# Two halves of a Stark shift

One electron sits in the ground state of a sphere of radius 3 nm with an impenetrable wall, a simplified model of a nanocrystal. Its effective mass is 0.12 free-electron masses. A uniform field $F$ inside the sphere gives it the potential energy $eFz$, which rises by 60 meV per nanometre. The change of density is calculated to first order in $F$, the level shift $\Delta E$ to second order. Panel (b) adds up $eFz$ times the density, slice by slice, from the left wall.

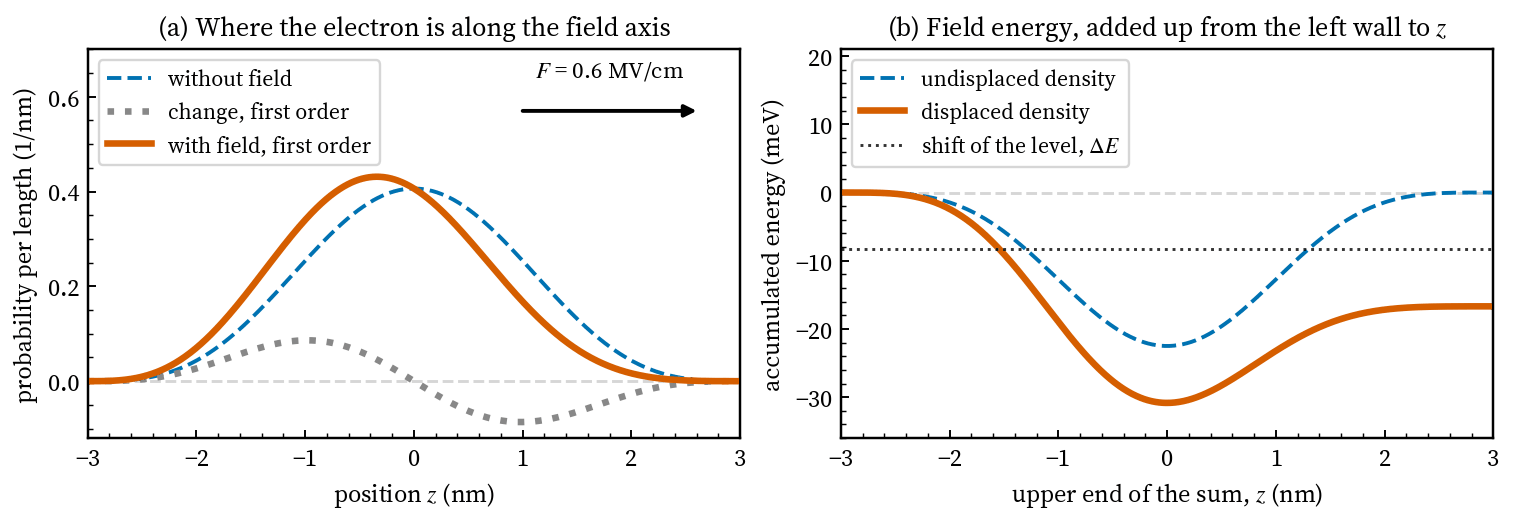

**1. In panel (a), what does the grey curve do to the electron?**

It moves probability from right to left. Its two lobes have equal areas and opposite signs, so the total probability stays at one. The electron goes against the arrow because its charge is negative.

**2. The blue curve in (b) returns to zero. Does its depth at the centre still mean anything?**

Yes, it measures the width of the undisturbed state. The return to zero says that a symmetric density has no net field energy, so there is no shift linear in $F$. The dip holds the contribution of the left half alone. Twice its depth, divided by 60 meV/nm, is the mean distance from the midplane: about 0.75 nm.

**3. How far does the field move the electron on average?**

Read the orange curve at the right wall, where the sum is complete, and divide by 60 meV/nm. The result is a little under 0.3 nm, to the left. The peak in (a) moves slightly further than this, so the density is reshaped as well as displaced.

**4. Why does the level fall less than the orange curve's final value?**

Deforming the state costs kinetic energy. For a small mean displacement $d$, this cost is $\tfrac12\kappa d^2$, where $\kappa$ is the stiffness of the confined state, while the field supplies $-eFd$. The sum is lowest at $\kappa d=eF$, where the cost is exactly half the gain. The dotted line therefore lies halfway between zero and the orange end point.

**5. At $z=0$, the orange curve lies below the blue one by just the depth of the dotted line. Is this the same half as in question 4?**

No. This half comes from mirror symmetry. Adding probability on the left, where $eFz$ is negative, lowers the energy as much as removing it from the matching places on the right, where $eFz$ is positive. At the centre, only the first of these two equal gains has been counted.

The two halves match here because the drawn density stops at first order. The next change of density, of order $F^2$, is the same on both sides of the midplane. Its field energy cancels over the whole sphere but not over the left half, so including it would alter the gap at $z=0$ while leaving the end point alone.